# Mean thickness needed to close a film of random hemispheres

Hemispheres of equal radius $r$, centred at random on a plane with $N$ centres per unit area, leave a fraction $u$ of the plane uncovered and form a deposit of mean thickness $h$, where

$$u=e^{-\pi Nr^2},\qquad h=r-\frac{\operatorname{Daw}\big(\sqrt{\pi N}\,r\big)}{\sqrt{\pi N}},\qquad \operatorname{Daw}(x)=e^{-x^2}\int_0^x e^{t^2}\,dt .$$

The function $\operatorname{Daw}$ is Dawson's integral. At a fixed value of $u$, the thickness is proportional to $N^{-1/2}$.

## Comments on the premises

**1. At "random hemispheres": what is assumed.** The substrate is the plane $z=0$, and the deposit lies above it. Three premises define the model.

- **P1, positions.** A number $M$ of centres is placed on an area $A$, each with uniform probability and independently of the others. The limit $M\to\infty$, $A\to\infty$ is taken at fixed $N=M/A$, so the substrate has no edges. The density $N$ has the dimension of an inverse area.
- **P2, shape and size.** Each centre carries a hemisphere with its flat face on the substrate, and all hemispheres have the same radius $r$. Equal radii result when all nuclei appear at one instant and follow a common growth law, which is left unspecified.
- **P3, contact.** The deposit is the union of the hemispheres. A point that lies inside several of them counts once. The centres stay in place, and no material is rearranged after two hemispheres meet.

**2. At "mean thickness": which mean.** The thickness $h$ is defined as the volume of deposit divided by the whole substrate area, bare parts included. The uncovered fraction $u$ is the bare area divided by the same whole area. Both are averaged over the positions of the centres, and angle brackets denote this average.

## Comments on the uncovered fraction

**3. At the exponential: where it comes from.** Take a fixed region of the substrate with area $a$. One centre misses it with probability $1-a/A$. By the independence in P1, all $M$ centres miss it with probability $(1-a/A)^M=(1-Na/M)^M$. The logarithm of this probability is

$$M\ln\Big(1-\frac{Na}{M}\Big)=-Na-\frac{(Na)^2}{2M}-\dots ,$$

and every term after the first vanishes as $M\to\infty$. The probability that the region is empty is therefore

$$P_0(a)=e^{-Na}. \tag{1}$$

The shape of the region has not entered. For two disjoint regions, (1) gives $P_0(a_1+a_2)=P_0(a_1)P_0(a_2)$, so the emptiness of one is independent of the emptiness of the other.

**4. At $u$: how the overlaps are counted.** Fix a point $\mathbf p$ of the substrate. It lies under a hemisphere if that hemisphere's centre is closer to it than $r$. It is therefore bare when the disc of radius $r$ drawn around $\mathbf p$ itself holds no centre, and covered otherwise. This replaces a question about many overlapping discs by a question about one empty disc, which (1) answers with $a=\pi r^2$.

To pass from a probability to an area fraction, let $b(\mathbf p)$ be 1 at a bare point and 0 at a covered one. The bare fraction of a window of area $W$ is $u_W=W^{-1}\int_W b\,d^2p$. Averaging and integration may be interchanged because $b$ is bounded, and $\langle b\rangle$ is the same at every point. Hence

$$u=\langle u_W\rangle=\langle b\rangle=e^{-\pi Nr^2}. \tag{2}$$

The exponent $\pi Nr^2$ is the summed area of all footprints per unit substrate area, which is the mean number of footprints lying over a point. It can exceed 1. The covered fraction $1-u$ stays below 1 because the argument asks whether a point is covered, and not how many times.

**5. At the average: why it describes a single large sample.** If two points $\mathbf p$ and $\mathbf q$ are more than $2r$ apart, their discs are disjoint, and by comment 3 the covariance of $b(\mathbf p)$ and $b(\mathbf q)$ is zero. For closer points the Cauchy–Schwarz inequality bounds the covariance by the variance of $b$, which is $u(1-u)$ because $b^2=b$. The variance of $u_W$ is the covariance integrated over both points and divided by $W^2$. For each $\mathbf p$, the points $\mathbf q$ that contribute fill an area of at most $4\pi r^2$, so

$$\operatorname{Var}(u_W)\le \frac{4\pi r^2}{W}\,u(1-u).$$

The bare fraction of one window thus converges in mean square to (2) as the window grows.

## Comments on the thickness

**6. At the step from area to volume: slice the deposit.** A plane at height $z$, with $0\le z<r$, cuts each hemisphere in a disc of radius $\sqrt{r^2-z^2}$. These discs have the same lateral positions as the nuclei, so they too obey P1 with density $N$. The argument of comment 4 applies with $r^2$ replaced by $r^2-z^2$, and the solid fraction of the plane is

$$\theta(z)=1-e^{-\pi N(r^2-z^2)}. \tag{3}$$

It equals $1-u$ at the substrate and falls to zero at $z=r$, above which there is no deposit. A slab of thickness $dz$ holds the mean volume $\theta(z)\,dz$ per unit area. Therefore

$$h=\int_0^r\theta(z)\,dz=r-e^{-\pi Nr^2}\int_0^r e^{\pi Nz^2}\,dz. \tag{4}$$

Different slices are correlated, since they are cut from the same hemispheres. Equation (4) is unaffected by this, because the mean of a sum is the sum of the means whether or not the terms are independent.

**7. At Dawson's integral: the change of variable.** Define a length and a reduced radius by

$$\ell=\frac{1}{\sqrt{\pi N}},\qquad x=\frac r\ell=\sqrt{\pi N}\,r .$$

A disc of radius $\ell$ holds one centre on average, and (2) becomes $u=e^{-x^2}$. Put $z=\ell t$ in (4), so that $dz=\ell\,dt$, $\pi Nz^2=t^2$, and the upper limit becomes $x$. The second term of (4) is then $\ell\,e^{-x^2}\int_0^x e^{t^2}dt=\ell\operatorname{Daw}(x)$, and

$$h=\ell\,\big[x-\operatorname{Daw}(x)\big]=r-\frac{\operatorname{Daw}\big(\sqrt{\pi N}\,r\big)}{\sqrt{\pi N}}. \tag{5}$$

The first term is the volume per unit area of a full slab reaching to the tops of the hemispheres. The second is the empty volume in that slab. The positive exponent under Dawson's integral expresses that the empty fraction of a slice increases with height. No expansion has been made, so (2) and (5) hold under P1–P3 for all $N>0$ and $r>0$.

**8. At "thickness": it is also the mean height of the surface.** Over a point at lateral distance $s<r$ from a centre, that hemisphere fills the heights from 0 to $\sqrt{r^2-s^2}$. All such intervals start at the substrate, so their union is the longest of them, and the deposit has no overhangs or buried cavities. Since the radii are equal, the longest interval belongs to the nearest centre. The local height is thus $H=\sqrt{r^2-s^2}$, with $s$ now the distance to the nearest centre, and $H=0$ if $s\ge r$.

By (1), the nearest centre is farther away than $s$ with probability $e^{-\pi Ns^2}$. The negative derivative of this expression is the probability density of $s$, and so

$$\langle H\rangle=\int_0^r\sqrt{r^2-s^2}\;2\pi Ns\,e^{-\pi Ns^2}\,ds .$$

Integrate by parts, taking $1-e^{-\pi Ns^2}$ as the antiderivative of the density. The boundary term vanishes at $s=0$ through this factor and at $s=r$ through the square root, leaving

$$\langle H\rangle=\int_0^r\big(1-e^{-\pi Ns^2}\big)\frac{s\,ds}{\sqrt{r^2-s^2}} .$$

The substitution $z=\sqrt{r^2-s^2}$ turns this into (4). Hence $\langle H\rangle=h$.

**9. At small radius: recovering separate hemispheres.** For $w>0$ one has $w-w^2/2<1-e^{-w}<w$. Insert $w=\pi N(r^2-z^2)$ and integrate over $z$, using $\int_0^r(r^2-z^2)\,dz=2r^3/3$ and $\int_0^r(r^2-z^2)^2dz=8r^5/15$. The result is

$$\tfrac23\pi Nr^3-\tfrac4{15}\pi^2N^2r^5<h<\tfrac23\pi Nr^3\equiv h_{\rm sep}. \tag{6}$$

The upper bound $h_{\rm sep}$ is $N$ times the volume of one hemisphere. The two bounds differ by the fraction $2x^2/5$ of $h_{\rm sep}$, so $h/h_{\rm sep}\to1$ as $x\to0$.

The subtracted term is the volume shared by pairs. Two spheres whose centres are $s<2r$ apart share a lens made of two caps, each of height $k=r-s/2$ and volume $\pi k^2(3r-k)/3$. The substrate halves the lens, so two hemispheres share the volume of one cap, $v(s)=\pi(2r-s)^2(4r+s)/24$. The number of pairs per unit area with separation between $s$ and $s+ds$ is $\tfrac12N\cdot2\pi Ns\,ds$, where the factor $\tfrac12$ prevents each pair from being counted twice. Their shared volume per unit area is

$$\pi N^2\int_0^{2r}s\,v(s)\,ds=\pi N^2\cdot\frac{\pi}{24}\cdot\frac{32}{5}r^5=\tfrac4{15}\pi^2N^2r^5 ,$$

which is the term in (6).

**10. At the difference $x-\operatorname{Daw}(x)$: why it increases.** The product rule applied to the definition gives $\operatorname{Daw}'(x)=1-2x\operatorname{Daw}(x)$. Differentiating (5) at fixed $N$ then yields

$$\frac{dh}{dr}=2x\operatorname{Daw}(x)>0. \tag{7}$$

This derivative is the exposed area of deposit per unit substrate area. The zone of a hemisphere between $z$ and $z+dz$ has area $2\pi r\,dz$. A point on it is exposed if no other hemisphere contains it. The other centres are placed independently of the chosen one, so this has probability $e^{-\pi N(r^2-z^2)}$. The exposed area per unit substrate area is therefore

$$S=2\pi Nr\int_0^r e^{-\pi N(r^2-z^2)}\,dz=2x\operatorname{Daw}(x).$$

Equation (7) thus reads $dh=S\,dr$: advancing the free surface by $dr$ adds a layer of that thickness on the exposed area.

**11. At large radius: how far $h$ lies below $r$.** Write $\operatorname{Daw}(x)=\int_0^x e^{-(x-t)(x+t)}dt$. For $0<t<x$ the factor $x+t$ lies between $x$ and $2x$. Replacing it by each of these values gives an elementary integral, and with $u=e^{-x^2}$,

$$\frac{1-u^2}{2x}<\operatorname{Daw}(x)<\frac{1-u}{x}.$$

Inserting these bounds in (5) gives

$$r-\frac{1-u}{\pi Nr}<h<r-\frac{1-u^2}{2\pi Nr}. \tag{8}$$

Both corrections vanish as $r\to\infty$ at fixed $N$, so $r-h\to0$ in that limit.

## Comments on closure

**12. At "close": a threshold is needed.** By (2), $u$ is positive at every finite radius, so the unbounded substrate is not fully covered at any finite thickness. By convention, the film is here called closed when $u\le u_c$, with a chosen threshold $0<u_c<1$. Solving (2) at the threshold gives

$$x_c=\sqrt{\ln(1/u_c)},\qquad r_c=\frac{x_c}{\sqrt{\pi N}} . \tag{9}$$

Substitution in (5) gives the closing thickness

$$h_c=\frac{K(u_c)}{\sqrt N},\qquad K(u_c)=\frac{x_c-\operatorname{Daw}(x_c)}{\sqrt\pi}. \tag{10}$$

As $r$ grows, $u$ falls by (2) and $h$ rises by (7). The condition $u\le u_c$ is therefore equivalent to $h\ge h_c$. The growth law has dropped out together with $r$: at given $N$, it sets the time at which $h_c$ is reached and leaves the value of $h_c$ unchanged.

**13. At $N^{-1/2}$: what is held fixed.** Holding $u_c$ fixed holds $x_c$ fixed, so $K$ is a pure number independent of $N$. The exponent also follows from similarity. Stretch the whole deposit by a factor $\lambda$ in all three directions. The new deposit again obeys P1–P3, with radius $\lambda r$, density $N/\lambda^2$ and thickness $\lambda h$, while its area fractions are unchanged. The product $h\sqrt N$ is thus invariant at fixed $u$. Halving the closing thickness requires four times the density, and closing at a prescribed thickness $h_*$ requires

$$N\ge N_*=\left[\frac{K(u_c)}{h_*}\right]^2. \tag{11}$$

The dependence on the threshold follows from $x_c^2=\ln(1/u_c)$, which gives $dx_c/d\ln(1/u_c)=1/(2x_c)$. Together with (7),

$$\frac{dh_c}{d\ln(1/u_c)}=\ell\operatorname{Daw}(x_c).$$

By (8) and (9), the ratio of $h_c$ to $\ell\sqrt{\ln(1/u_c)}$ tends to 1 as $u_c\to0$. The closing thickness thus depends on the density through a power, and on a small threshold through the square root of a logarithm.

**14. At "closed": the height still varies.** Because there are no overhangs, $\theta(z)$ is also the probability that $H>z$. Writing $H^2=\int_0^H2z\,dz$ and averaging gives

$$\langle H^2\rangle=\int_0^r2z\,\theta(z)\,dz=r^2-\frac{1-u}{\pi N},$$

where the exponential term is integrated with $z^2$ as the variable. Subtracting the square of (5) gives the variance of the height,

$$\sigma^2=\ell^2\big[\,2x\operatorname{Daw}(x)-\operatorname{Daw}^2(x)-(1-u)\big]. \tag{12}$$

At fixed $u$, both $\sigma$ and $h$ are proportional to $\ell$. A higher density lowers the root-mean-square roughness $\sigma$ at closure and leaves the ratio $\sigma/h_c$ unchanged.

## Numerical illustration: Cu on TaN

Take Cu nuclei on a flat TaN surface at the given density $N$ = 10¹⁰ cm⁻². The deposit is assumed to obey P1–P3, and the assumed closure threshold is $u_c$ = 0.01. No property of either solid enters (10), so the values below are those of the hemisphere model at this density.

| Quantity | Formula | Value |
|---|---|---|
| Length scale | $\ell=(\pi N)^{-1/2}$ | 56.4 nm |
| Mean number of footprints over a point | $x_c^2=\ln(1/u_c)$ | 4.61 |
| Reduced radius | $x_c$ | 2.146 |
| Dawson's integral | $\operatorname{Daw}(x_c)$ | 0.274 |
| Closure coefficient | $K(u_c)$ | 1.056 |
| Radius at closure | $r_c=\ell x_c$ | 121.1 nm |
| Empty volume per unit area below the tops | $\ell\operatorname{Daw}(x_c)$ | 15.4 nm |
| Mean thickness at closure | $h_c=K(u_c)/\sqrt N$ | 105.6 nm |

The bounds (8) are 95.0 nm and 107.9 nm, and $h_c$ lies between them. Adding the volumes of the hemispheres without regard to overlap would give $h_{\rm sep}$ = 372 nm, which is 3.52 times $h_c$. By (12), the roughness at closure is $\sigma$ = 18.7 nm.

The mean thickness (5) is compared in the figure with its two limits, $h_{\rm sep}$ for separate hemispheres and $r$ for a full slab, as the radius grows at fixed $N$ = 10¹⁰ cm⁻². It lies below both, following $h_{\rm sep}\propto r^3$ at small radius and bending towards $r$ once the radius passes $\ell$ = 56.4 nm. Closure at $r_c$ = 121.1 nm comes after this crossover, where $h$ has already reached 87% of the radius.

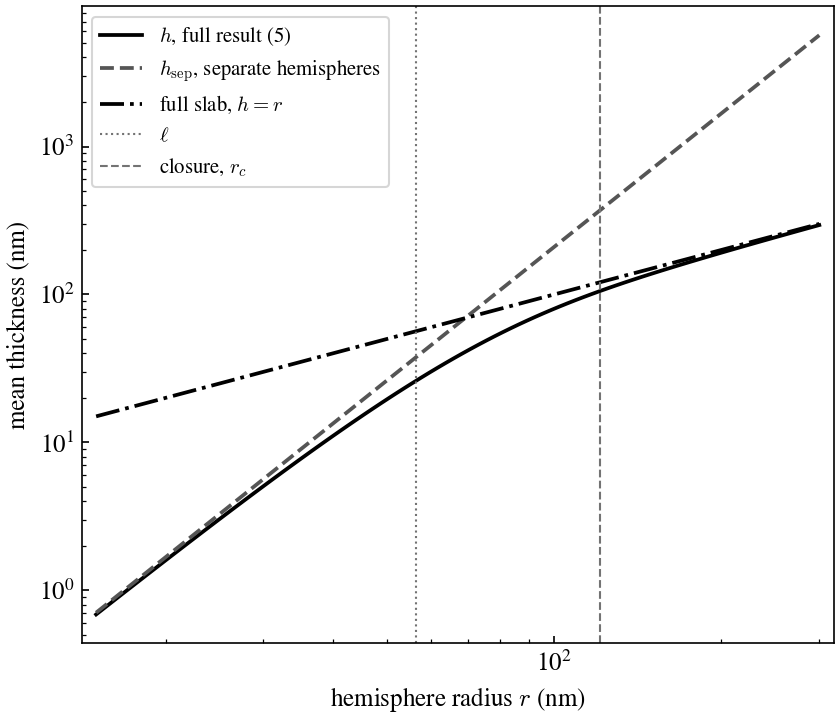

The model film closes to the chosen threshold at a mean thickness of 106 nm. To meet the same threshold at a given thickness $h_*$ = 10 nm, (11) requires a density of at least 1.12 × 10¹² cm⁻², which is 112 times the given one.